# Why must Hardy's $K$ be a power of $N$, and what does that exclude?

## Question

In Hardy's reconstruction of quantum theory a system carries two integers: $N$, the number of states that can be told apart in one shot, and $K$, the number of probabilities needed to fix a state. I would like to derive $K=N^r$ from stated premises. Why a power law, why an integer exponent, and why does "local tomography" select complex amplitudes over real or quaternionic ones?

For a concrete case, take the electron spin triplet of an NV centre together with the spin triplet of its $^{14}$N nucleus. How many probabilities fix the joint state, and which correlations would separate measurements on the two spins miss if amplitudes were real?

## Answer

The power law follows from two properties of $K(N)$, strict growth and multiplicativity. The exponent is an integer because $K$ is an integer for every $N$. Local tomography is the premise that supplies multiplicativity.

### Conventions and premises

Two preparations count as the same *state* if they give the same probability for every measurement outcome. Preparations can be mixed at random and may fail to deliver a system, so states are unnormalised and the zero vector is one of them. The states span a real vector space $V$, whose dimension $K$ is taken to be finite.

The probability of an outcome is a linear function on $V$, called an *effect*. Effects separate states, so they span the dual space, and $K$ of them can be chosen as a basis. These are the *fiducial* effects, and their $K$ probabilities fix the state. A normalised state has $K-1$ free parameters. The *capacity* $N$ is the largest number of states that a single measurement distinguishes with certainty.

The premises are:

- **P1, uniformity.** There is a system of each capacity $N=1,2,\dots$, and systems of equal capacity have equal $K$. This defines a function $K(N)$.
- **P2, subspaces.** Take a measurement that distinguishes $N$ states, and select $M$ of its $N$ outcomes. The states with zero probability for the other outcomes form a system of capacity $M$, so they span a space of dimension $K(M)$.
- **P3, composition.** Two systems form a composite of capacity $N_AN_B$. The parts can be prepared and measured separately, and independent preparations give product probabilities. An outcome on one part leaves the other in an unnormalised state.
- **P4, local tomography.** The joint probabilities of separate measurements on the parts fix the state of the composite.

### Problem 1. Local tomography as a count

*Show that P3 implies $K_{AB}\ge K_AK_B$, and that equality is equivalent to P4.*

**Solution.** Let $e_i$ and $f_j$ be fiducial effects of $A$ and $B$. Write $e\otimes f$ for the effect "outcome $e$ on $A$ and outcome $f$ on $B$". Define a linear map from the joint state space to tables of $K_AK_B$ numbers:

$$L:\ \omega\ \mapsto\ p_{ij}=(e_i\otimes f_j)(\omega).$$

For fixed $f$, the number $(e\otimes f)(\omega)$ is the probability of $e$ in the state that $f$ leaves on $A$. It is therefore linear in $e$, and by the same argument linear in $f$. Every joint probability of local measurements is thus a linear combination of the $p_{ij}$.

An independent preparation gives $p_{ij}=p_i^Ap_j^B$. The vectors $p^A$ span $\mathbb R^{K_A}$ and the vectors $p^B$ span $\mathbb R^{K_B}$, so their products span all tables. Hence $L$ is onto, and the rank–nullity theorem gives

$$\dim\ker L=K_{AB}-K_AK_B\ \ge 0. \tag{1}$$

If the kernel is zero, the table fixes the state and P4 holds. Otherwise take a nonzero vector in the kernel. The states form a convex set that contains zero and spans the space, so this vector is a multiple of the difference of two states. These two states differ but have the same local statistics, and P4 fails.

With P1, P3 and P4 together,

$$K(N_AN_B)=K(N_A)\,K(N_B). \tag{2}$$

### Problem 2. Strict growth

*Show that $K(N+1)>K(N)$, and find $K(1)$.*

**Solution.** Take a system of capacity $N+1$, with distinguishable states $\omega_1,\dots,\omega_{N+1}$ and a measurement whose effects satisfy $e_i(\omega_j)=\delta_{ij}$. By P2, the states on which $e_{N+1}$ vanishes span a subspace of dimension $K(N)$. By linearity $e_{N+1}$ vanishes on that whole subspace. Since $e_{N+1}(\omega_{N+1})=1$, the state $\omega_{N+1}$ lies outside it, and

$$K(N+1)\ge K(N)+1. \tag{3}$$

A system of capacity one has a nonzero state, so $K(1)\ge1$. Equation (2) gives $K(1)=K(1)^2$. Therefore $K(1)=1$, and (3) gives $K(2)\ge2$.

### Problem 3. The power law

*Show that (2) and (3) force $K(N)=N^r$ with a real exponent $r\ge1$. Show also that (2) is not enough by itself.*

**Solution.** Fix $N\ge2$ and a positive integer $q$. Let $k$ be the integer for which

$$2^k\le N^q<2^{k+1}.$$

An increasing function preserves these inequalities, and (2) lets the exponents be taken outside $K$:

$$K(2)^k\le K(N)^q<K(2)^{k+1}.$$

Take logarithms of both chains, and divide by $\ln2$ and by $\ln K(2)$ respectively. Both divisors are positive. The numbers $q\ln N/\ln2$ and $q\ln K(N)/\ln K(2)$ then lie in the same interval $[k,k+1)$, so

$$\left|\frac{\ln K(N)}{\ln K(2)}-\frac{\ln N}{\ln2}\right|<\frac1q.$$

The left side does not depend on $q$, and $q$ can be as large as we like. The left side is therefore zero, which means

$$K(N)=N^r,\qquad r=\log_2K(2)\ge1. \tag{4}$$

The case $N=1$ is covered by $K(1)=1$.

To see that growth is needed, write $N=2^st$ with $t$ odd and set $K(N)=4^st$. This function obeys (2). It has $K(2)=2^2$ and $K(3)=3^1$, so it is neither increasing nor a single power of $N$.

### Problem 4. The integer exponent

*Show that $r$ is an integer.*

**Solution.** Define the forward difference $\Delta g(x)=g(x+1)-g(x)$. Each $K(N)$ is a dimension, hence an integer, so every repeated difference $\Delta^nK(N)$ is an integer too.

For a smooth function, $\Delta g(x)=\int_0^1g'(x+t)\,dt$. Applying this $n$ times to $g(x)=x^r$ gives

$$\Delta^nK(N)=c\int_0^1\!\cdots\!\int_0^1(N+t_1+\dots+t_n)^{r-n}\,dt_1\cdots dt_n,$$

where $c=r(r-1)\cdots(r-n+1)$.

Suppose that $r$ is not an integer, and choose $n=\lfloor r\rfloor+1$. Every factor of $c$ is then positive, while the exponent $r-n$ is negative. The integrand is positive and at most $N^{r-n}$, so

$$0<\Delta^nK(N)\le c\,N^{r-n}.$$

For large enough $N$ the right side is below 1. An integer would then lie strictly between 0 and 1, which is a contradiction. Thus P1–P4 imply

$$\boxed{K=N^r,\qquad r=1,2,3,\dots} \tag{5}$$

As an example, try $K(2)=3$. Then $r$ = 1.58 and $n=2$. Already at $N=1$ the bound is $c$ = 0.927, and the second difference $K(3)-2K(2)+K(1)$ equals 0.705. Correspondingly, $K(3)$ would have to be 5.70, which is no dimension.

Every positive integer $r$ satisfies (2) and (3), so these two conditions leave its value open.

### Problem 5. Counting real, complex and quaternionic states

*Let states be positive semidefinite Hermitian $N\times N$ matrices $\rho$ of trace at most 1, with entries in $\mathbb R$, $\mathbb C$ or $\mathbb H$. Let effects be Hermitian matrices with $0\le E\le\mathbb 1$, and let probabilities be $\operatorname{Re}\operatorname{Tr}(\rho E)$. Find the capacity and $K$.*

**Solution.** States that can be distinguished with certainty have mutually orthogonal supports, so there are at most $N$ of them. The $N$ diagonal projectors of rank one reach this bound, and the capacity is $N$.

By the spectral theorem, which holds over all three number systems, each Hermitian matrix is a difference of two positive semidefinite ones. Both the states and the effects therefore span the Hermitian matrices. The form $\operatorname{Re}\operatorname{Tr}(\rho E)$ is an inner product on that space, so different matrices are different states. Hence $K$ is the real dimension of the space of Hermitian matrices.

Let $d=1,2,4$ be the number of real components of a real, complex or quaternionic number. The $N$ diagonal entries are real. Each of the $N(N-1)/2$ entries above the diagonal has $d$ components and fixes its partner below the diagonal. Therefore

$$K_d(N)=N+\frac d2\,N(N-1), \tag{6}$$

or explicitly

$$K_1=\frac{N(N+1)}2,\qquad K_2=N^2,\qquad K_4=N(2N-1).$$

Setting $d=0$ removes the off-diagonal entries. This is classical probability theory, with $K_0=N$.

### Problem 6. Which of these theories is locally tomographic?

*For parts of capacities $a,b\ge2$, describe the composite by $ab\times ab$ matrices of the same kind, as P1 and P3 require. Evaluate $\delta=K_d(ab)-K_d(a)K_d(b)$ and interpret its sign.*

**Solution.** Put $u=d/2$ and $v=1-u$, so that $K_d(N)=N(uN+v)$. Then

$$\delta=ab\,\big[\,uab+v-(ua+v)(ub+v)\,\big].$$

Since $u-u^2=v-v^2=uv$, the bracket equals $uv\,(ab-a-b+1)$, and

$$\boxed{\delta=\frac{d(2-d)}4\;a(a-1)\,b(b-1).} \tag{7}$$

For $a,b\ge2$ this vanishes if and only if $d=0$ or $d=2$. For two bits, $a=b=2$, the counts are:

| Theory | $K(2)$ | $K(2)^2$ | $K(4)$ | $\delta$ |
|---|---|---|---|---|
| classical | 2 | 4 | 4 | 0 |
| real | 3 | 9 | 10 | 1 |
| complex | 4 | 16 | 16 | 0 |
| quaternionic | 6 | 36 | 28 | -8 |

**Real.** The Kronecker product of matrices provides a composite that obeys P3. Here $\delta>0$: for two bits, 10 > 9. By (1), the joint state has parameters that local measurements do not determine, and P4 fails.

**Quaternionic.** Here $\delta<0$: for two bits, 28 < 36. This contradicts the inequality in (1), which was derived without P4. Independent preparations would supply 36 linearly independent joint states, and these do not fit into a space of dimension 28. Quaternionic matrices of size $ab$ thus cannot form a composite that obeys P3.

**Complex.** The Kronecker product again obeys P3, and $\delta=0$, so Problem 1 gives P4.

Of the three number systems, only the complex one is locally tomographic. It realises (5) with $r=2$. Classical theory is locally tomographic as well, with $r=1$.

The real and quaternionic theories move away from the complex one in opposite directions as the parts grow, as the ratio $K_d(N^2)/K_d(N)^2$ for two parts of equal capacity $N$ shows, with (6) drawn continuously between the integers. The complex ratio stays at 1, as P4 requires, while the real ratio lies above 1, where local measurements miss parameters, and the quaternionic ratio lies below 1, which P3 forbids. For two triplets, $N=3$, the real ratio is already 1.25 and the quaternionic ratio is 0.68.

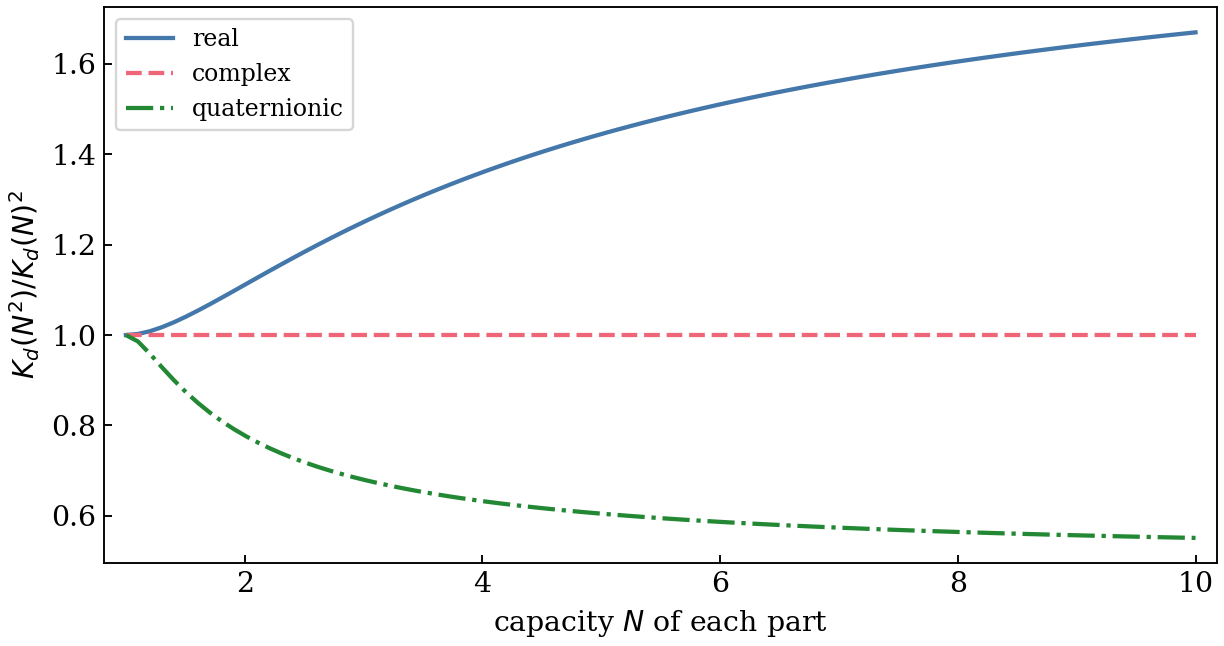

### Problem 7. Where the real theory hides its extra parameters

*Find $\ker L$ for real matrices. Construct two states of two real bits that a joint measurement distinguishes with certainty, although their local statistics agree.*

**Solution.** Each real square matrix is the sum of a symmetric and an antisymmetric part. Call the two subspaces $\mathcal S$ and $\mathcal A$. Because $(X\otimes Y)^T=X^T\otimes Y^T$, a product is symmetric when both factors are symmetric or both are antisymmetric, and it is antisymmetric in the two mixed cases. Hence

$$\mathcal S_{AB}=(\mathcal S_A\otimes\mathcal S_B)\oplus(\mathcal A_A\otimes\mathcal A_B).$$

A local real effect $E$ is symmetric. For antisymmetric $X$, transposing inside the trace gives $\operatorname{Tr}(XE)=-\operatorname{Tr}(XE)=0$. The second summand therefore contributes nothing to the probability of any product effect $E\otimes F$. Its dimension is

$$\frac{a(a-1)}2\cdot\frac{b(b-1)}2,$$

which equals (7) at $d=1$. By (1) it is the whole kernel:

$$\ker L=\mathcal A_A\otimes\mathcal A_B. \tag{8}$$

For two bits, $\mathcal A$ is spanned by one matrix $J$, a multiple of the Pauli matrix $\sigma_y$:

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad \sigma_y=-iJ.$$

The product $\sigma_y\otimes\sigma_y=-J\otimes J$ is real, symmetric and traceless, and its square is the identity. Thus

$$\tau_\pm=\tfrac14\,(\mathbb 1\pm\sigma_y\otimes\sigma_y)$$

are normalised real states. The matrices $2\tau_+$ and $2\tau_-$ are orthogonal real projectors that sum to the identity. They define a joint measurement that identifies the state with certainty. Yet every real product effect has probability $\tfrac14\operatorname{Tr}E\,\operatorname{Tr}F$ in both states.

### Problem 8. The NV electron triplet with the $^{14}$N triplet

*Model the pair as an electron spin $S=1$ and a nuclear spin $I=1$, with no further levels, and assume that every effect of the theory in question can be measured on each spin. Count the parameters in each theory. In the complex theory, give a set of local measurements that fixes the joint state.*

**Solution.** Each part has capacity 3, and the composite has capacity 9. Equations (6) and (7) give:

| Theory | $K(3)$ | $K(3)^2$ | $K(9)$ | $\delta$ |
|---|---|---|---|---|
| classical | 3 | 9 | 9 | 0 |
| real | 6 | 36 | 45 | 9 |
| complex | 9 | 81 | 81 | 0 |
| quaternionic | 15 | 225 | 153 | -72 |

For either spin, label the states with magnetic quantum numbers $+1,0,-1$ as $|1\rangle,|2\rangle,|3\rangle$. "Real" will mean real in this basis. Take the three projectors $P_j=|j\rangle\langle j|$. For each of the three pairs $j<k$, add the projectors $P^x_{jk}$ and $P^y_{jk}$ onto

$$\frac{|j\rangle+|k\rangle}{\sqrt2}\qquad\text{and}\qquad\frac{|j\rangle+i|k\rangle}{\sqrt2}.$$

In a single-spin state with entries $\rho_{jk}=\langle j|\rho|k\rangle$, their probabilities are

$$p_j=\rho_{jj},\qquad p^x_{jk}=\frac{p_j+p_k}2+\operatorname{Re}\rho_{jk},\qquad p^y_{jk}=\frac{p_j+p_k}2-\operatorname{Im}\rho_{jk}.$$

These relations can be solved for every entry of $\rho$, so the nine projectors are fiducial effects.

Now pair each electron projector with each nuclear projector, and record how often both tests answer "yes". This gives the table $p_{ij}$ of Problem 1, with 81 entries. Since $\delta=0$, the table fixes the joint density matrix. For a normalised state the nine probabilities of $P_j\otimes P_k$ sum to one, which leaves 80 free parameters.

In the real theory the three $P^y_{jk}$ are not effects. The remaining six projectors give 36 joint probabilities for a state with 45 parameters, so 9 parameters stay undetermined.

### Problem 9. The missing spin correlations

*Express those undetermined parameters through spin operators. Then give two states of the electron–nuclear pair that differ in one of them, and find how many runs of a local measurement in the complex theory resolve the difference.*

**Solution.** With $\hbar=1$, the electron spin matrices are $S_z=\operatorname{diag}(1,0,-1)$ and

$$S_x=\frac1{\sqrt2}\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad S_y=\frac1{\sqrt2}\begin{pmatrix}0&-i&0\\i&0&-i\\0&i&0\end{pmatrix}.$$

The nuclear operators $I_x,I_y,I_z$ are the same matrices acting on the second factor. Define

$$Y_1=S_y,\qquad Y_2=S_yS_z+S_zS_y,\qquad Y_3=S_xS_y+S_yS_x,$$

and let $Y'_\mu$ be their nuclear counterparts. Each is Hermitian and purely imaginary, hence $i$ times a real antisymmetric matrix. Multiplying out gives $\operatorname{Tr}(Y_\mu Y_\nu)=2\delta_{\mu\nu}$, so the three are independent. By (8), the nine real matrices $Y_\mu\otimes Y'_\nu$ form a basis of $\ker L$. The part of a real state that local real measurements miss is

$$\rho_{\rm hidden}=\frac14\sum_{\mu,\nu=1}^3C_{\mu\nu}\,Y_\mu\otimes Y'_\nu,\qquad C_{\mu\nu}=\operatorname{Tr}\big[\rho\,(Y_\mu\otimes Y'_\nu)\big]. \tag{9}$$

To vary $C_{11}=\langle S_y\otimes I_y\rangle$ and nothing else, take

$$\rho_\pm=\tfrac19\,(\mathbb 1\pm\lambda\,S_y\otimes I_y),\qquad 0<\lambda\le1.$$

Let $m,m'\in\{+1,0,-1\}$ be the eigenvalues of $S_y$ and $I_y$. The eigenvalues of $\rho_\pm$ are

$$w_\pm(m,m')=\tfrac19\,(1\pm\lambda\,mm').$$

They are nonnegative and sum to one. Both matrices are real, so they are states in the real theory and in the complex theory.

In the real theory, every product effect has probability $\tfrac19\operatorname{Tr}E\,\operatorname{Tr}F$ in both states. Repeating local measurements on fresh copies therefore gives no information about the sign, whatever the number of runs.

In the complex theory, $S_y$ and $I_y$ are local observables, and measuring both yields $(m,m')$ with probability $w_\pm(m,m')$. Two outcome pairs have $mm'=+1$, two have $mm'=-1$, and five have $mm'=0$. The product $mm'$ thus has mean and variance

$$C_{11}=\pm\frac{4\lambda}9,\qquad \sigma^2=\frac49-\frac{16\lambda^2}{81}.$$

The average over $n_{\rm run}$ independent runs has standard error $\sigma/\sqrt{n_{\rm run}}$. Its expected value lies at least $z$ standard errors from zero when

$$n_{\rm run}\ge\frac{z^2\sigma^2}{C_{11}^2}=z^2\left(\frac9{4\lambda^2}-1\right).$$

For an assumed model contrast $\lambda$ = 0.6, the state $\rho_+$ gives $mm'=+1$ with probability 0.356 and $mm'=-1$ with probability 0.0889. The state $\rho_-$ has these two values interchanged. Then $|C_{11}|$ = 0.267 and $\sigma$ = 0.611, and $z$ = 5 is reached with 132 runs.

For the two triplets, then, complex amplitudes give $K$ = 81, and the same number of local coincidence probabilities fixes the state. Real amplitudes give $K$ = 45, of which local measurements determine 36, the remainder being the nine correlations $C_{\mu\nu}$ in (9). Quaternionic amplitudes give $K$ = 153, fewer than the 225 dimensions that independent preparations of the two spins would span.